# Peak reflectivity and optimum layer ratio of an absorbing multilayer mirror

**Question.** A multilayer mirror for short-wavelength lithography repeats two layers with period $d$. In each period an absorber of permittivity $\varepsilon_A$ has thickness $\Gamma d$, and a spacer of permittivity $\varepsilon_S$ has thickness $(1-\Gamma)d$.

(a) Derive the coupled equations of the incident and the reflected wave near the first Bragg order.
(b) Find the reflectivity of the saturated mirror at its peak, and the Bragg law of that peak.
(c) Find the ratio $\Gamma$ that gives the highest peak.
(d) Evaluate the results for a model La/B$_4$C mirror at 6.7 nm.

## Premises and conventions

1. The time factor is $e^{-i\omega t}$, so a positive imaginary part of the permittivity means absorption. The layers are non-magnetic, isotropic and laterally uniform.
2. The light is s-polarised, or falls at normal incidence. The angle $\theta$ is measured from the surface normal in vacuum, with $0\le\theta<\pi/2$, and $k=2\pi/\lambda$.
3. With $\delta\varepsilon=\varepsilon_A-\varepsilon_S$, both $\mathrm{Im}\,\varepsilon_S>0$ and $\mathrm{Im}\,\delta\varepsilon>0$ hold, and $0<\Gamma<1$.
4. Two waves are kept, with wavenumbers $\pm q$ along the normal, where $q=\pi/d$. Their amplitudes vary slowly: second derivatives of the amplitudes are dropped, and so are all terms with other wavenumbers.
5. The mirror is saturated, which means that it is treated as filling a half-space.
6. The separate reflection at the entrance surface, caused by the step from vacuum to the mean permittivity, is dropped. The reflectivity is then the squared ratio of the two amplitudes.

Two material ratios will appear:

$$f=\frac{\mathrm{Re}\,\delta\varepsilon}{\mathrm{Im}\,\delta\varepsilon},\qquad g=\frac{\mathrm{Im}\,\varepsilon_S}{\mathrm{Im}\,\delta\varepsilon}>0 .$$

## Part (a): coupled equations

**Step 1. Wave equation.** The field component parallel to the layers is $E(z)\,e^{ikx\sin\theta}$. For s-polarisation Maxwell's equations give

$$E''+k^2\left[\varepsilon(z)-\sin^2\theta\right]E=0 .$$

**Step 2. Fourier components.** Put $z=0$ at the centre of an absorber layer. The mean permittivity is

$$\bar\varepsilon=\varepsilon_S+\Gamma\,\delta\varepsilon .$$

The coefficient of $e^{\pm 2\pi i z/d}$ is

$$\varepsilon_{\pm1}=\frac{\delta\varepsilon}{d}\int_{-\Gamma d/2}^{\Gamma d/2}e^{\mp 2\pi i z/d}\,dz=\delta\varepsilon\,\frac{\sin\pi\Gamma}{\pi}.$$

The uniform part $\varepsilon_S$ contributes nothing to this coefficient, because its integral over a full period vanishes.

**Step 3. Two waves.** Insert $E=A(z)e^{iqz}+B(z)e^{-iqz}$. The second derivative is

$$E''=(A''+2iqA'-q^2A)\,e^{iqz}+(B''-2iqB'-q^2B)\,e^{-iqz}.$$

In the product $\varepsilon E$, the factor of $e^{iqz}$ is $\bar\varepsilon A+\varepsilon_1B$, since $e^{2iqz}e^{-iqz}=e^{iqz}$. Likewise the factor of $e^{-iqz}$ is $\bar\varepsilon B+\varepsilon_{-1}A$. Dropping $A''$ and $B''$ and equating the factors of each wave to zero gives

$$A'=i(\Delta A+\kappa B),\qquad B'=-i(\Delta B+\kappa A),$$

$$\Delta=\frac{k^2(\bar\varepsilon-\sin^2\theta)-q^2}{2q},\qquad \kappa=\frac{k^2\,\delta\varepsilon}{2q}\,\frac{\sin\pi\Gamma}{\pi}.$$

**Step 4. Reduced parameters.** Let $\eta=\mathrm{Im}\,\Delta$. Because $\mathrm{Im}\,\bar\varepsilon=(\Gamma+g)\,\mathrm{Im}\,\delta\varepsilon$,

$$\eta=\frac{k^2}{2q}(\Gamma+g)\,\mathrm{Im}\,\delta\varepsilon>0 .$$

The ratio of the imaginary parts of $\kappa$ and $\Delta$ is therefore

$$y=\frac{\mathrm{Im}\,\kappa}{\eta}=\frac{\sin\pi\Gamma}{\pi(\Gamma+g)} .$$

Since $0<\sin\pi\Gamma<\pi\Gamma<\pi(\Gamma+g)$, it follows that $0<y<1$. With the real detuning $X=\mathrm{Re}\,\Delta/\eta$,

$$\Delta=\eta(X+i),\qquad \kappa=\eta\,y\,(f+i).$$

## Part (b): peak of the saturated mirror

**Step 5. Amplitude ratio.** Seek solutions with $A$ and $B$ proportional to $e^{isz}$. The coupled equations become

$$sA=\Delta A+\kappa B,\qquad sB=-\Delta B-\kappa A .$$

They have a non-zero solution if $s^2=\Delta^2-\kappa^2$. The ratio $r=B/A$ is then

$$r=\frac{s-\Delta}{\kappa}=-\frac{\kappa}{s+\Delta}.$$

Adding $r$ and $1/r=-(s+\Delta)/\kappa$ removes $s$:

$$r+\frac1r=-\frac{2\Delta}{\kappa}.$$

The two roots of this equation are reciprocal to each other, so a criterion is needed to select one.

**Step 6. Choice of the root.** Let $J=|A|^2-|B|^2$. From the coupled equations,

$$J'=-2\eta\left(|A|^2+|B|^2\right)-4\,\mathrm{Im}\,\kappa\;\mathrm{Re}(A^*B).$$

Since $2|\mathrm{Re}(A^*B)|\le|A|^2+|B|^2$ and $\mathrm{Im}\,\kappa=\eta y$,

$$J'\le-2\eta(1-y)\left(|A|^2+|B|^2\right)<0 .$$

A real $s$ would make $J$ constant, which contradicts this inequality. Hence $s$ has a non-zero imaginary part, and the solution that stays bounded in the half-space has $\mathrm{Im}\,s>0$. For it $J\to0$ as $z\to\infty$. As $J$ decreases towards zero, it is positive at the surface, so $|r|<1$.

The ratio $r$ does not depend on $z$, and $|e^{-2iqz}|=1$. The reflectivity $R=|r|^2$ is therefore the same wherever in the period the surface cuts the stack.

**Step 7. Parametrisation.** Write $r=-\rho\,e^{-i\varphi}$ with $0<\rho<1$, and define

$$a=\frac12\left(\frac1\rho+\rho\right),\qquad b=\frac12\left(\frac1\rho-\rho\right),\qquad a^2-b^2=1 .$$

The equation of Step 5 becomes

$$\frac{\Delta}{\kappa}=a\cos\varphi+i\,b\sin\varphi .$$

By Step 4, $\Delta/\kappa=(X+i)/[y(f+i)]$. Multiply both expressions by $y(f+i)$ and take the imaginary part, which removes $X$:

$$a\cos\varphi+f\,b\sin\varphi=\frac1y .$$

**Step 8. Upper bound.** The Cauchy–Schwarz inequality gives

$$\frac1{y^2}\le a^2+f^2b^2 .$$

As $\rho$ rises from 0 to 1, both $a$ and $b$ fall, and the right-hand side falls strictly from infinity to 1. Since $1/y^2>1$, there is one value $\rho_p$ at which equality holds, and no detuning gives a larger $\rho$. Equality together with $a^2=1+b^2$ yields

$$b^2=\frac{1-y^2}{y^2(1+f^2)},\qquad a^2=\frac{1+f^2y^2}{y^2(1+f^2)} .$$

**Step 9. The bound is reached.** Equality in Cauchy–Schwarz requires $\cos\varphi=ay$ and $\sin\varphi=fby$. These are consistent, because $y^2(a^2+f^2b^2)=1$. Then $\Delta/\kappa=a^2y+i\,f b^2y$, and the real part of $y(f+i)\Delta/\kappa$ is the detuning:

$$X_p=y\left(f a^2y-f b^2y\right)=f y^2 .$$

**Step 10. Peak reflectivity.** From the definitions of $a$ and $b$,

$$\frac ba=\frac{1-\rho^2}{1+\rho^2}=\frac{1-R}{1+R}.$$

Calling this ratio $u$ at the peak and solving for $R$,

$$\boxed{R_p=\frac{1-u}{1+u},\qquad u=\sqrt{\frac{1-y^2}{1+f^2y^2}},\qquad y=\frac{\sin\pi\Gamma}{\pi(\Gamma+g)}}$$

**Step 11. Bragg law of the peak.** Since $q/k=\lambda/(2d)$, the definition of $X$ reads

$$X=\frac{\mathrm{Re}\,\bar\varepsilon-\sin^2\theta-(\lambda/2d)^2}{\mathrm{Im}\,\bar\varepsilon}.$$

Set $X=fy^2$ and use

$$f y^2\,\mathrm{Im}\,\bar\varepsilon=y^2(\Gamma+g)\,\mathrm{Re}\,\delta\varepsilon=y\,\frac{\sin\pi\Gamma}{\pi}\,\mathrm{Re}\,\delta\varepsilon .$$

With the mean decrement defined by $\mathrm{Re}\,\bar\varepsilon=1-2\bar\delta$, the result is

$$\boxed{\lambda=2d\cos\theta\sqrt{1-\frac{2\bar\delta+\sigma}{\cos^2\theta}},\qquad \sigma=y\,\frac{\sin\pi\Gamma}{\pi}\,\mathrm{Re}\,\delta\varepsilon}$$

The radicand must be positive for a period $d$ to exist. The term $2\bar\delta$ is the refraction correction, and it alone would remain at $\mathrm{Re}\,\Delta=0$. The term $\sigma$ moves the peak away from that point. It arises because the absorption depends on where the standing wave places its maxima.

## Part (c): optimum ratio

**Step 12. Reduction to one function.** At fixed materials $f$ and $g$ are fixed, and $\Gamma$ enters $R_p$ through $y$. Differentiation gives

$$\frac{d(u^2)}{d(y^2)}=-\frac{1+f^2}{(1+f^2y^2)^2}<0,\qquad \frac{dR_p}{du}=-\frac{2}{(1+u)^2}<0 .$$

So $R_p$ rises with $y$, and the best $\Gamma$ is the one that maximises $y$.

**Step 13. Stationary point.** The derivative is

$$\frac{dy}{d\Gamma}=\frac{h(\Gamma)}{\pi(\Gamma+g)^2},\qquad h(\Gamma)=\pi(\Gamma+g)\cos\pi\Gamma-\sin\pi\Gamma .$$

Here $h(0)=\pi g>0$ and $h(1/2)=-1<0$. Moreover $h'(\Gamma)=-\pi^2(\Gamma+g)\sin\pi\Gamma<0$ for $0<\Gamma<1$. Thus $h$ has one zero in the whole interval, it lies below $1/2$, and $y$ has its maximum there:

$$\boxed{\tan\pi\Gamma_{\rm opt}=\pi(\Gamma_{\rm opt}+g)}$$

The absorber is therefore thinner than the spacer in the optimum mirror.

**Step 14. Value at the optimum.** Write $t=\tan\pi\Gamma_{\rm opt}$. Inserting the condition into $y$ gives $y=\sin\pi\Gamma_{\rm opt}/t=\cos\pi\Gamma_{\rm opt}$. With $y^2=1/(1+t^2)$,

$$u_{\rm opt}=\frac{t}{\sqrt{1+t^2+f^2}} .$$

## Part (d): model La/B$_4$C mirror

**Input.** The wavelength is 6.7 nm and the incidence is normal. The permittivities below are assumed parameters of a model, so the results belong to the model.

| Layer | Real part | Imaginary part |
|---|---|---|
| La (absorber) | 0.978 | 0.0024 |
| B$_4$C (spacer) | 0.998 | 0.0008 |

**Material ratios.** The differences are $\mathrm{Re}\,\delta\varepsilon=$ −0.0200 and $\mathrm{Im}\,\delta\varepsilon=$ 0.00160. They give $f=$ −12.5 and $g=$ 0.500.

**Optimum ratio.** Solving the condition of Step 13 numerically gives $\Gamma_{\rm opt}=$ 0.391, and hence $y=$ 0.337.

**Peak reflectivity.** Step 10 gives $u=$ 0.218 and

$R_p=$ **0.642**.

With equal layer thicknesses, $\Gamma=1/2$, the same formula gives the lower value 0.625.

The peak reflectivity rises steeply when a little La is added, passes through a broad maximum at $\Gamma_{\rm opt}=$ 0.391, and falls back to zero as the La fills the whole period. The curve is $R_p$ of Step 10 against $\Gamma$, with the material ratios held at $f=$ −12.5 and $g=$ 0.500.

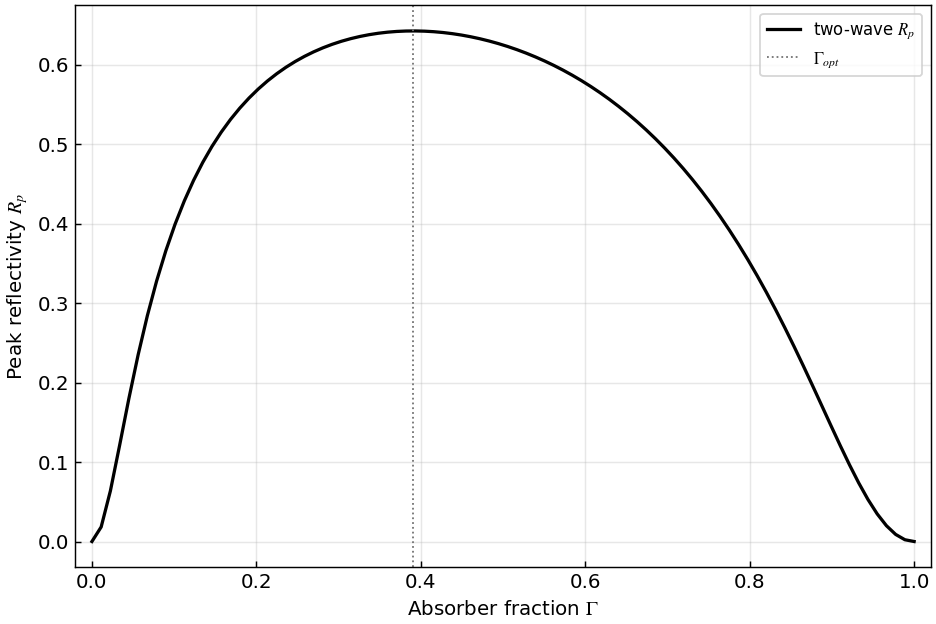

**Period.** At the optimum ratio $2\bar\delta=$ 0.00982 and $\sigma=$ −0.00202. The Bragg law of Step 11 then gives $d=$ 3.363 nm. The La layer is 1.31 nm thick and the B$_4$C layer 2.05 nm.

**Check without the two-wave premises.** At normal incidence the pair $(E,\;E'/k)$ is carried through a layer of thickness $\ell$ and index $n=\sqrt{\varepsilon}$ by

$$M(n,\ell)=\begin{pmatrix}\cos kn\ell & \dfrac{\sin kn\ell}{n}\\ -n\sin kn\ell & \cos kn\ell\end{pmatrix}.$$

Let the La layer face the vacuum. One period has the matrix $M=M_SM_A$, whose determinant is 1. Its eigenvalues satisfy $\mu^2-(M_{11}+M_{22})\mu+1=0$, and the half-space requires the root with $|\mu|<1$. The first row of the eigenvector equation gives

$$w=\frac{E'/k}{E}=\frac{\mu-M_{11}}{M_{12}} .$$

In vacuum the field is $e^{ikz}+r_v e^{-ikz}$ with the surface at $z=0$, so continuity of $E$ and $E'$ requires $i(1-r_v)=w(1+r_v)$. Therefore

$$r_v=\frac{i-w}{i+w}.$$

For the period and ratio found above, $|r_v|^2=$ 0.644, against the two-wave value $R_p=$ 0.642.